# Beam energy from the angle of an asymmetry peak

The kinetic energy $T$ of an electron beam can be measured with a magnet. It can also be found by counting: scatter electrons and positrons of equal energy from the same light nucleus, and find the angle where their cross sections $\sigma_-$ and $\sigma_+$ differ most, relative to their sum.

**Derivation.** Let $\beta$ be the speed in units of $c$, $m$ the electron mass, $Z$ the nuclear charge number, $\alpha$ the fine-structure constant and $s=\sin(\theta/2)$. For a fixed, unscreened point nucleus, without radiation,

$$\sigma_\mp\propto 1-\beta^2s^2\pm\pi Z\alpha\beta\,s(1-s).$$

The last term is the interference of single and double scattering, the lowest order that depends on the sign of the charge. It cancels in the sum, so

$$\frac{\sigma_--\sigma_+}{\sigma_-+\sigma_+}=\pi Z\alpha\beta\,\frac{s(1-s)}{1-\beta^2s^2}.$$

The derivative with respect to $s$ has the sign of

$$1-2s+\beta^2s^2.$$

This expression falls steadily from $1$ at $s=0$ to $\beta^2-1<0$ at $s=1$. There is therefore exactly one maximum, at $\beta^2=(2s-1)/s^2$. There $1-\beta^2=(1-s)^2/s^2$, a perfect square, and the Lorentz factor is simply $s/(1-s)$. Hence

$$T=mc^2\,\frac{2s-1}{1-s}.\qquad\blacksquare$$

The nuclear charge has dropped out: at this order it sets the height of the peak, but not its place.

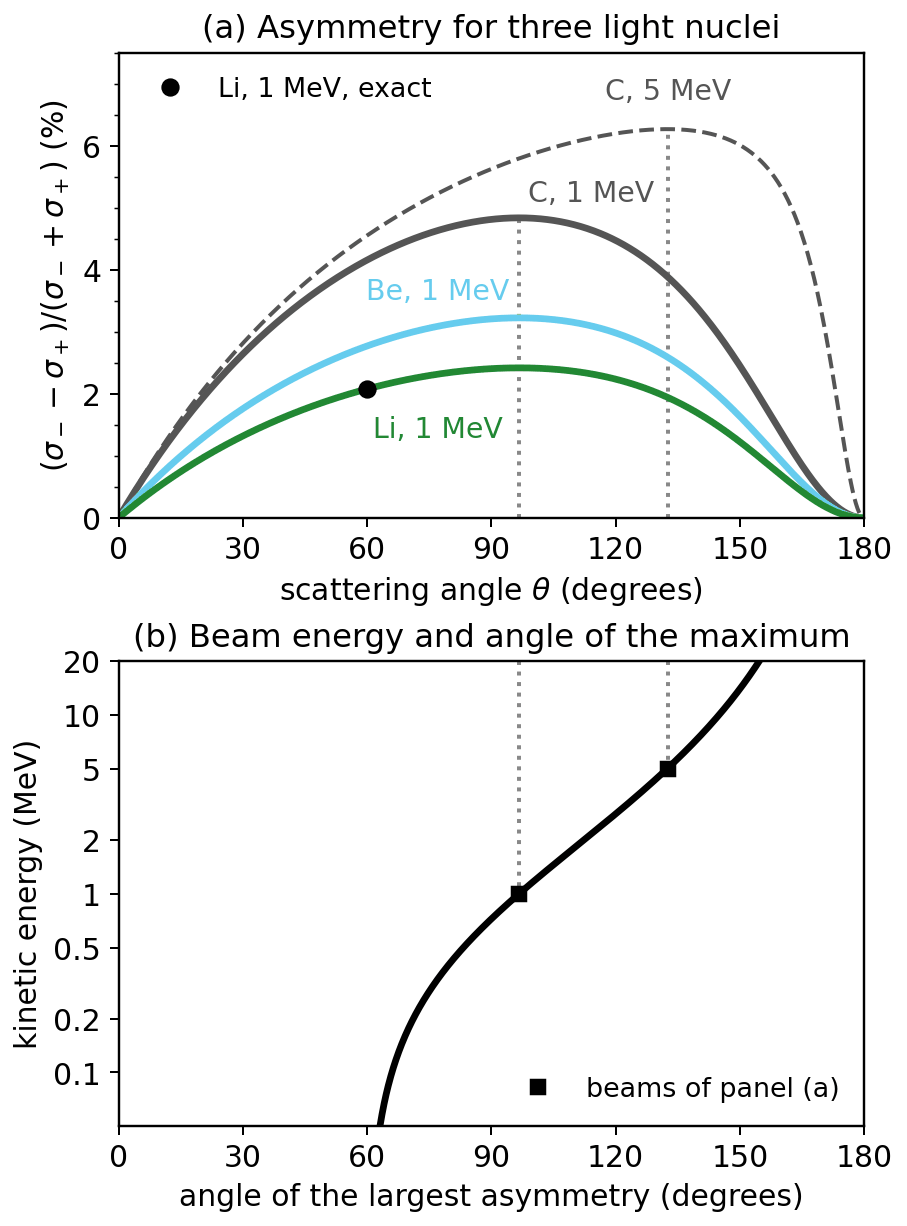

**Test.** In panel (a), follow the left dotted line upwards. It passes through the crests of all three solid curves, as the absence of $Z$ requires. Its foot is near $97^\circ$, so $s=0.749$ and

$$T=0.511\times\frac{0.498}{0.251}\approx1.01\ \text{MeV},$$

in agreement with the labels. Now read the crest of the dashed curve and put its angle into the formula. An error of one degree changes the resulting energy by about 5 percent, at either crest.

These crests test the algebra. The black dot tests the starting formula, at one angle for lithium: it comes from the exact solution for a point Coulomb field, and it lies on the green curve. For heavier nuclei, higher orders in $Z\alpha$ matter, and the cancellation of $Z$ is no longer assured.

**Where the method loses its grip.** As $T\to0$, the formula gives $s\to\tfrac12$, or $\theta\to60^\circ$. In panel (b), follow the curve down from 0.1 MeV to the lower edge: the energy halves, while the peak moves by only about three degrees. For slow beams the angle hardly records the energy, because $T$ enters only through the Lorentz factor, which is then close to one.